# Strain from hydrogen in a niobium line: the shear compliance trap

## Dipole tensor and far field

A defect in a linear elastic crystal is represented by Kanzaki forces $\mathbf F^{a}$. Applied to the defect-free host at the sites $\mathbf a$, measured from the defect, they produce the same displacements as the defect. They carry no net force and no net torque. Their first moment is the dipole tensor

$$P_{ij}=\sum_a F^{a}_i a_j ,$$

which is symmetric because the torque vanishes. Repeated indices are summed.

Let $G_{ij}(\mathbf r)$ be the displacement along $i$ at $\mathbf r$ due to a unit force along $j$ at the origin of an infinite medium. Expanding $u_i=\sum_a G_{ij}(\mathbf r-\mathbf a)F^a_j$ for $r\gg a$, the zeroth-order term drops out because the forces balance. The leading far field is

$$u_i(\mathbf r)=-G_{ij,k}(\mathbf r)\,P_{jk}.$$

An inclusion of volume $V_0$, with the stiffness of the host and a uniform stress-free strain $e^*$, acts through the force density $f_i=-\partial_k(C_{iklm}e^*_{lm})$. Integrating its first moment by parts gives $P_{ij}=V_0C_{ijkl}e^*_{kl}$, so an inclusion with this $P$ has the same leading far field as the defect.

## Mean strain of a free body

Take a homogeneous body of volume $V$ with a traction-free surface and one defect inside. As a comparison state, load the same body without the defect to a uniform stress $\sigma^0$, with strain $\varepsilon^0_{ij}=S_{ijkl}\sigma^0_{kl}$. The reciprocal theorem equates the two cross works:

$$P_{ij}\varepsilon^0_{ij}=\sigma^0_{ij}\oint u_i n_j\,dA=\sigma^0_{ij}V\langle\varepsilon_{ij}\rangle .$$

Since $\sigma^0$ is an arbitrary symmetric tensor,

$$V\langle\varepsilon_{ij}\rangle=S_{ijkl}P_{kl}.$$

Neither the shape of the body nor the position of the defect enters. For defects of one orientation with unchanged $P$, the strains add. With $\Omega$ the volume per host atom, the mean strain per unit ratio of defects to host atoms is

$$\lambda_{ij}=S_{ijkl}P_{kl}/\Omega .$$

The relaxation volume tensor is $\Omega\lambda_{ij}$, and its trace is the relaxation volume $\Delta V$.

## Model of the hydrogen site

The body is a free-standing, single-crystal niobium line. Its stiffness constants at room temperature, as compiled by Blaschke, are $C_{11}=$ 246.5 GPa, $C_{12}=$ 134.5 GPa and $C_{44}=$ 28.73 GPa. The lattice parameter is assumed to be $a=$ 3.3 Å, so $\Omega=a^3/2=$ 18.0 Å$^3$.

Hydrogen sits at the tetrahedral site $(\tfrac14,\tfrac12,0)a$. Relative to it, the two nearest shells of niobium atoms are

- shell 1: $(-\tfrac14,\pm\tfrac12,0)a$ and $(\tfrac14,0,\pm\tfrac12)a$
- shell 2: $(\tfrac34,\pm\tfrac12,0)a$ and $(-\tfrac34,0,\pm\tfrac12)a$

The model assumes outward radial forces $f_1=$ 1.1 eV/Å and $f_2=$ 0.2 eV/Å on each atom of these shells. The sum gives $P=\mathrm{diag}(P_a,P_t,P_t)$ in the cube axes $x,y,z$, with

$$P_a=a\left(\frac{f_1}{\sqrt5}+\frac{9f_2}{\sqrt{13}}\right),\qquad P_t=2a\left(\frac{f_1}{\sqrt5}+\frac{f_2}{\sqrt{13}}\right).$$

Hence $P_a=$ 3.27 eV and $P_t=$ 3.61 eV.

## A wrong attempt

**The following calculation contains an error, and its answer is wrong.**

The line runs along $[110]$. Its axes are $1'=[110]$, $2'=[\bar110]$ and $3'=[001]$. In this frame

$$P'_{11}=P'_{22}=\frac{P_a+P_t}{2},\qquad P'_{33}=P_t,\qquad P'_{12}=\frac{P_t-P_a}{2}.$$

In Voigt order (4 = 23, 5 = 13, 6 = 12), the nonzero stiffnesses are

$$C'_{11}=C'_{22}=\tfrac12(C_{11}+C_{12})+C_{44},\qquad C'_{12}=\tfrac12(C_{11}+C_{12})-C_{44},$$

$$C'_{13}=C'_{23}=C_{12},\quad C'_{33}=C_{11},\quad C'_{44}=C'_{55}=C_{44},\quad C'_{66}=\tfrac12(C_{11}-C_{12}).$$

The normal components follow from

$$(C_{11}+C_{12})\lambda'_{11}+C_{12}\lambda'_{33}=P'_{11}/\Omega,\qquad 2C_{12}\lambda'_{11}+C_{11}\lambda'_{33}=P'_{33}/\Omega,$$

with $\lambda'_{22}=\lambda'_{11}$. For the shear, the matrix inverse supplies $s'_{66}=1/C'_{66}$, and the attempt continues:

$$S'_{1212}=s'_{66},\qquad \lambda'_{12}=\frac{S'_{1212}P'_{12}+S'_{1221}P'_{21}}{\Omega}=\frac{2s'_{66}P'_{12}}{\Omega}.$$

This gives $\lambda'_{12}=$ 0.0545. Turned back to the cube axes, the wrong answer is $\lambda_{xx}=$ 0.00152, $\lambda_{yy}=$ 0.110 and $\lambda_{zz}=$ 0.0696.

## The symptom

A quarter turn about $x$, followed by $x\to-x$, maps each shell of neighbours onto itself. It also leaves the cubic stiffness unchanged. It exchanges the $y$ and $z$ directions, so $\lambda_{yy}$ must equal $\lambda_{zz}$. The attempt violates this.

The trace gives no warning. An error in $\lambda'_{12}$ leaves $\lambda'_{11}+\lambda'_{22}+\lambda'_{33}$ unchanged, so a check of the relaxation volume passes.

## The faulty line

The fault is $S'_{1212}=s'_{66}$. The Voigt strain vector contains the engineering shear $\varepsilon_6=2\varepsilon_{12}$, whereas the stress vector contains $\sigma_6=\sigma_{12}$. For a pure shear stress in this frame,

$$2\varepsilon_{12}=s'_{66}\sigma_{12},\qquad \varepsilon_{12}=S'_{1212}\sigma_{12}+S'_{1221}\sigma_{21}=2S'_{1212}\sigma_{12}.$$

Therefore $s'_{66}=4S'_{1212}$. The same comparison for each pair of indices gives the full rule:

| Voigt indices $m,n$ | Relation |
|---|---|
| both in 1–3 | $s_{mn}=S_{ijkl}$ |
| one in 1–3, one in 4–6 | $s_{mn}=2S_{ijkl}$ |
| both in 4–6 | $s_{mn}=4S_{ijkl}$ |

Stiffnesses carry no such factors: $C_{mn}=C_{ijkl}$.

## The mended derivation

With $S'_{1212}=s'_{66}/4$,

$$\lambda'_{12}=\frac{s'_{66}P'_{12}}{2\Omega}=\frac{P_t-P_a}{2(C_{11}-C_{12})\Omega}.$$

Define the trace $T$ and the anisotropy $D$ by

$$T=\frac{P_a+2P_t}{3K\Omega},\qquad D=\frac{P_t-P_a}{(C_{11}-C_{12})\Omega},\qquad K=\frac{C_{11}+2C_{12}}{3}.$$

The two normal equations give $\lambda'_{11}=T/3-D/6$ and $\lambda'_{33}=T/3+D/3$, while $\lambda'_{12}=D/2$. Turning back to the cube axes,

$$\lambda_{xx}=\lambda'_{11}-\lambda'_{12}=\frac T3-\frac{2D}3,\qquad \lambda_{yy}=\lambda'_{11}+\lambda'_{12}=\frac T3+\frac D3=\lambda_{zz}.$$

The required symmetry is restored. The relaxation volume is

$$\Delta V=\Omega T=\frac{\mathrm{Tr}\,P}{3K},$$

which is 3.26 Å$^3$ per hydrogen atom in this model.

## Size of the error

| Quantity | Wrong | Mended |
|---|---:|---:|
| $\lambda'_{12}$ | 0.0545 | 0.0136 |
| $\lambda_{xx}$ | 0.00152 | 0.0424 |
| $\lambda_{yy}$ | 0.110 | 0.0696 |
| $\lambda_{zz}$ | 0.0696 | 0.0696 |
| $\mathrm{Tr}\,\lambda$ | 0.182 | 0.182 |

The shear is four times too large. The surplus $3D/2$ is subtracted from $\lambda_{xx}$ and added to $\lambda_{yy}$, which overstates $\lambda_{yy}$ by 58.7 %.

The plot below shows the normal strain per unit ratio of hydrogen to niobium along directions in the $xy$ plane, for sites with their axis along $x$ and the forces fixed at $f_1=$ 1.1 eV/Å and $f_2=$ 0.2 eV/Å. The wrong and mended curves cross at $[110]$, so the normal strain along the line does not reveal the error. Along $y$, only the mended curve meets the level of $\lambda_{zz}$, as the symmetry of the site requires.

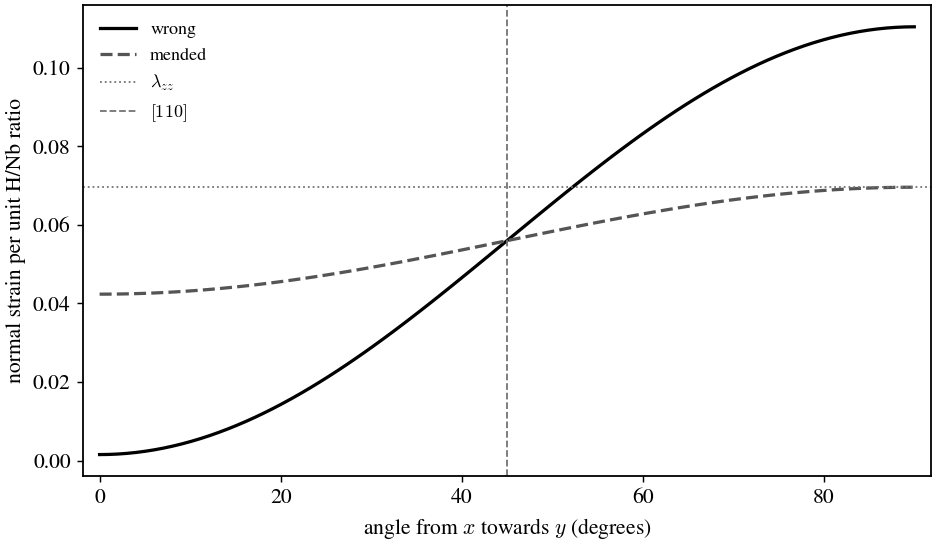

For a ratio of 0.01 hydrogen atoms per niobium atom, all on sites with their axis along $x$, the angle between the directions $1'$ and $2'$ changes by $2\lambda'_{12}$ times this ratio. The mended value is 0.272 mrad; the wrong one is 1.09 mrad.

If the sites with axes along $x$, $y$ and $z$ are equally filled, the error cancels from the mean strain. The $x$ and $y$ variants have opposite $\lambda'_{12}$, and the $z$ variant has none. In this frame the error therefore shows in the mean strain only if the sites with axes along $x$ and $y$ are unequally filled.